Question: Why does the logarithmic imprint voltage of my ferroelectric capacitor model not depend on film thickness?

I am modelling a memory capacitor: a BaTiO₃ film of thickness d between two SrRuO₃ electrodes, with a passive (non-ferroelectric) layer of thickness δ between the bottom electrode and the film. The film is written to a polarization P and left at zero voltage. Charge then crosses the passive layer and collects at the boundary between layer and film, with a current density J₀ exp(E/E₀), where E is the field in the passive layer. When the hysteresis loop is read afterwards, it is displaced along the voltage axis by

ΔV = δ E₀ ln(1 + t/t₀), t₀ = (ε_d E₀/J₀) exp[−P/(ε_d E₀)],

where ε_d is the permittivity of the passive layer and t is the waiting time. The film thickness d is absent. Under which conditions is that right, which way does the loop move, and can the result be derived in two independent ways, so that one checks the other?

Answer:

The thickness drops out in a limit with two conditions. The ratio r = ε_f δ/(ε_d d) must be small, and so must r P/(ε_d E₀), because P stands in an exponent. Here ε_f is the background permittivity of the film. The loop moves so that the stored state becomes harder to reverse. Both derivations below keep d finite and take the limit at the end.

MODEL AND SIGNS

Let x point from the bottom electrode to the top electrode. The passive layer comes first, then the film. Fields, displacements and P are positive along +x, and the stored state has P > 0. The voltage V is the potential of the bottom electrode minus that of the top electrode, so a positive V favours positive P. Units are SI, and ln is the natural logarithm.

The electrodes are equipotentials right up to their surfaces. Each layer is uniform:

passive layer: D_d = ε_d E_d
film: D_f = ε_f E_f + P

A sheet charge s per unit area sits at the boundary between them. Positive s means that positive charge has moved from the bottom electrode to the boundary, or that electrons have moved the other way.

During the wait V = 0, P is constant, and s starts from zero at t = 0. The charge obeys

ds/dt = J₀ exp(E_d/E₀),

a law assumed here for E_d ≥ 3E₀. No charge passes through the film. During the reading of the loop s is constant.

ROUTE 1: FIELDS, THEN INTEGRATION OF THE RATE

Step 1. Find the fields.

Gauss's law at the boundary and the sum of the potential drops give

ε_f E_f + P − ε_d E_d = s
δ E_d + d E_f = V

These are two linear equations for two fields. Their solution is

E_d = [ε_f V + d(P − s)]/(ε_d d + ε_f δ)
E_f = [ε_d V + δ(s − P)]/(ε_d d + ε_f δ)

At V = 0 the first line becomes

E_d = (P − s)/ε′, with ε′ = ε_d + ε_f δ/d = ε_d(1 + r).

The field that drives the injection therefore falls linearly as charge collects.

Step 2. Integrate the rate.

Write σ = ε′E₀, which is a charge per unit area. The injection law becomes

ds/dt = J₀ exp[(P − s)/σ].

Separate the variables and integrate from zero charge at t = 0:

J₀ t = ∫₀ˢ exp[(u − P)/σ] du = σ exp(−P/σ) [exp(s/σ) − 1].

With the time

τ = (σ/J₀) exp(−P/σ)

this reads t = τ[exp(s/σ) − 1], and so

s(t) = σ ln(1 + t/τ).

The logarithm comes from the feedback: each increment σ of charge lowers the driving field by E₀ and the current by a factor e.

Step 3. Turn the charge into a loop shift.

Rewrite the film field from step 1 as

E_f = [ε_d(V + δs/ε_d) − δP]/(ε_d d + ε_f δ).

The voltage and the charge enter together, in the combination V + δs/ε_d. Let P be determined by its starting state and by the history of E_f. Then a charged capacitor driven with V passes through the same states as an uncharged one driven with V + δs/ε_d. If P₀(V) denotes a branch of the uncharged loop, the corresponding branch of the charged loop is

P_s(V) = P₀(V + δs/ε_d).

The loop moves towards negative V by

ΔV = δs/ε_d = δE₀(1 + r) ln(1 + t/τ).

The recorded charge moves in the same way. The top electrode carries −D_f = −(ε_f E_f + P), which is fixed by the same film state, so the loop has no vertical displacement in this reading.

Suppose the uncharged loop switches at V₊ > 0 and V₋ < 0. After the wait it switches at V₊ − ΔV and V₋ − ΔV. Leaving the stored positive state then takes a negative voltage of larger magnitude. That is imprint of the stored state. If voltages are quoted as top minus bottom instead, the same displacement appears towards positive values.

Step 4. Take the limit.

As r → 0 at fixed P/(ε_d E₀), ε′ → ε_d and τ → t₀, and the shift becomes

ΔV = δE₀ ln(1 + t/t₀), t₀ = (ε_d E₀/J₀) exp[−P/(ε_d E₀)].

To see what "small r" has to mean, divide the two times:

τ/t₀ = (1 + r) exp{[P/(ε_d E₀)] r/(1 + r)}.

A small r leaves the prefactor near 1. The exponential stays near 1 if r P/(ε_d E₀) is small as well. That second condition is the stricter one whenever the initial passive-layer field P/ε_d exceeds E₀.

ROUTE 2: ENERGY, THEN A SCALING ARGUMENT

This route does not solve for the fields and does not integrate the rate. It uses the energy of the capacitor and a symmetry of the injection law.

Step 1. Write the energy.

Let q be the charge per unit area that the external circuit has carried from the top electrode to the bottom electrode. The top electrode then holds −q. The bottom electrode holds q − s, because s has crossed the passive layer. Hence D_d = q − s and D_f = q.

Let f(P) be the intrinsic energy density of the polarization. With the abbreviations A = δ/ε_d and B = d/ε_f, the energy per unit area, minus the work Vq done by the source, is

G = A(q − s)²/2 + B(q − P)²/2 + d f(P) − Vq.

The circuit is free to adjust q, so G is minimized with respect to it:

q = (V + As + BP)/(A + B).

Insert this value:

G = AB(P − s)²/[2(A + B)] − V(As + BP)/(A + B) − V²/[2(A + B)] + d f(P).

Step 2. Read the loop shift from the energy.

The generalized force on the polarization is

−∂G/∂P = [B/(A + B)] (V + As − AP) − d f′(P).

Here s appears solely through V + As. Let the evolution of P be governed by this force, with whatever thresholds or delays depend on the force and on the history of P. A constant s then acts as an added voltage As. The loop moves towards negative V by

ΔV = As = δs/ε_d.

The form of f(P) was not needed.

Step 3. Read the driving field from the energy.

Move a further charge ds across the passive layer at V = 0. The energy released is E_d δ ds, the field times the distance times the charge. It also equals −(∂G/∂s) ds. Therefore

E_d = (1/δ) [AB/(A + B)] (P − s).

Since AB/(A + B) = 1/(ε_d/δ + ε_f/d) = δ/ε′, this is E_d = (P − s)/ε′.

Step 4. Use the scaling of the rate.

Let J_i = J₀ exp(−P/σ) exp(2P/σ) = J₀ exp(P/σ) be the initial current density, with σ = ε′E₀ as before. When the charge s is present, the current density is J_i exp(−s/σ).

Let T(s) be the time needed to collect s from the start. Suppose a charge a has already been collected. From then on, the current at total charge a + s′ is exp(−a/σ) times the current that flowed at charge s′. The later history therefore repeats the early one with its time axis stretched by exp(a/σ). Collecting a first and then a further charge b takes

T(a + b) = T(a) + exp(a/σ) T(b).

The left side does not change when a and b are exchanged, so the right side cannot change either:

T(a) + exp(a/σ) T(b) = T(b) + exp(b/σ) T(a).

Collect the terms:

T(a)/[exp(a/σ) − 1] = T(b)/[exp(b/σ) − 1].

The left side depends on a alone and the right side on b alone. Both equal one constant, which has the dimension of time. Call it τ:

T(s) = τ[exp(s/σ) − 1].

The start of the process fixes τ. For small s the collecting time is s/J_i, while the formula gives τs/σ. Hence

τ = σ/J_i = (σ/J₀) exp(−P/σ).

Inverting T(s) = t gives s = σ ln(1 + t/τ). With step 2,

ΔV = δs/ε_d = δE₀(1 + r) ln(1 + t/τ),

the same as in route 1 at any d. For r → 0 at fixed P/(ε_d E₀) it becomes δE₀ ln(1 + t/t₀).

NUMBERS FOR A MODEL CAPACITOR

Take the passive layer to be one lattice cell thick, an assumption, and use the bulk value c = 4.034 Å for tetragonal BaTiO₃ (compiled value, Wikipedia). For the background permittivity of the film take the mean high-frequency dielectric constant 5.75 (compiled value, Jiangang He 2017). This assigns the lattice part of the film's response to P, and it assumes that the mean serves for the direction normal to the film.

The other parameters are assumed: a relative permittivity of 40 for the passive layer, P = 0.2 C/m², E₀ = 0.025 V/nm and J₀ = 10⁻⁹ A/m². The results below belong to this model.

In the thickness-independent limit:

initial field in the passive layer: P/ε_d = 0.565 V/nm
exponent: P/(ε_d E₀) = 22.6
onset time: t₀ = 0.00137 s

For a film of d = 10 nm the two small quantities are r = 0.00580 and r P/(ε_d E₀) = 0.131. The second is the larger one, as the exponent requires.

The shift ΔV towards negative voltage, first in the limit r → 0 and then for two finite thicknesses, is:

after 1 s: limit 66.5 mV; d = 20 nm, 66.0 mV; d = 10 nm, 65.5 mV
after 1000 s: limit 136.1 mV; d = 20 nm, 135.8 mV; d = 10 nm, 135.6 mV
after 10⁵ s: limit 182.6 mV; d = 20 nm, 182.4 mV; d = 10 nm, 182.3 mV

For the thinner film, the limit formula agrees with the finite-d result within 2 percent at the shortest wait and within 1 percent at the longest.

All three curves rise towards 1 as the film gets thicker, and the one for the shortest wait starts furthest below it. They show the shift at finite d divided by its limit for r → 0, against d, after waits of 1 s, 1000 s and 10⁵ s. The passive layer, P, E₀, J₀ and the background permittivity of the film keep the values given above.

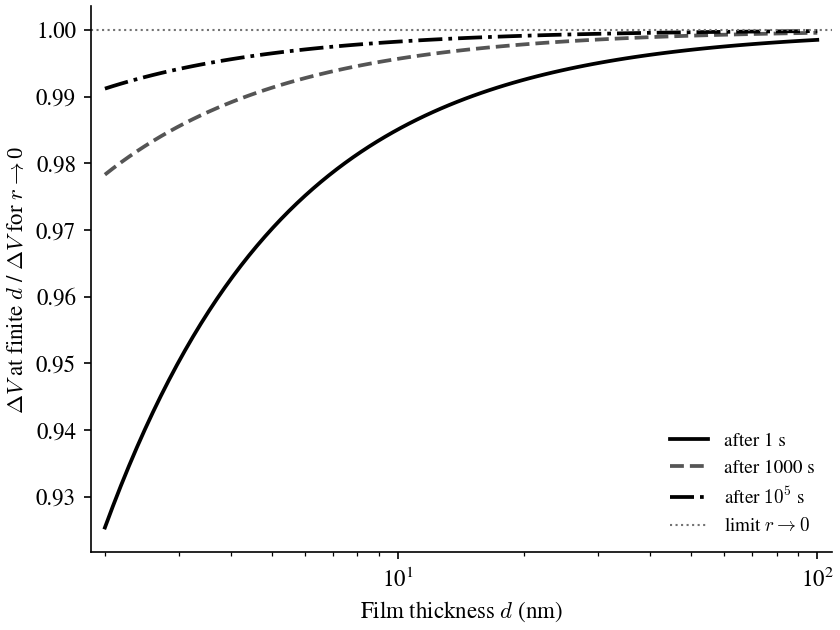

When t ≫ t₀, the 1 inside the logarithm drops out, and each factor of 10 in time adds δE₀ ln 10 = 23.2 mV.

A voltage shift independent of d is not a field shift independent of d. Divided by the total thickness d + δ, the shift after the longest wait is 0.0175 V/nm for the thinner film and 0.00894 V/nm for the thicker one.

The range of the injection law sets an end to the formula. The field has fallen to 3E₀ when s = P − 3σ, and inserting this in T(s) gives

t_end = (σ/J₀) exp(−3) − τ.

In the limit r → 0 this is 4.41 × 10⁵ s, which is later than the longest wait listed.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• The layers are uniform and have sharp boundaries, and no voltage drops inside the electrodes.
• P is constant during the wait, which takes place at V = 0.
• The injected charge stays at the boundary, and it is constant while the loop is read.
• The current depends on the present passive-layer field through J₀ exp(E_d/E₀), within the stated range.
• The form without d needs both r ≪ 1 and r P/(ε_d E₀) ≪ 1.

Route 1 further assumes that P follows from its starting state and the history of the film field E_f. Its kinetic step needs a positive current that can be integrated. For another law J(E_d), the same step gives t = ∫₀ˢ du/J[(P − u)/ε′], and for the exponential law this integral is τ[exp(s/σ) − 1], whose inversion gives the logarithm in s(t).

Route 2 further assumes that the capacitor has an energy function with linear background permittivities, that the circuit brings q to the minimum of G, and that P responds to the force −∂G/∂P. Its kinetic step needs the property that added charge multiplies all later currents by one common factor. The exponential law has this property because E_d is linear in s. The initial current then supplies the one constant that scaling leaves open.

The routes thus share the capacitor model and the injection law, but they obtain the driving field, the growth of the charge and the loop shift by different arguments.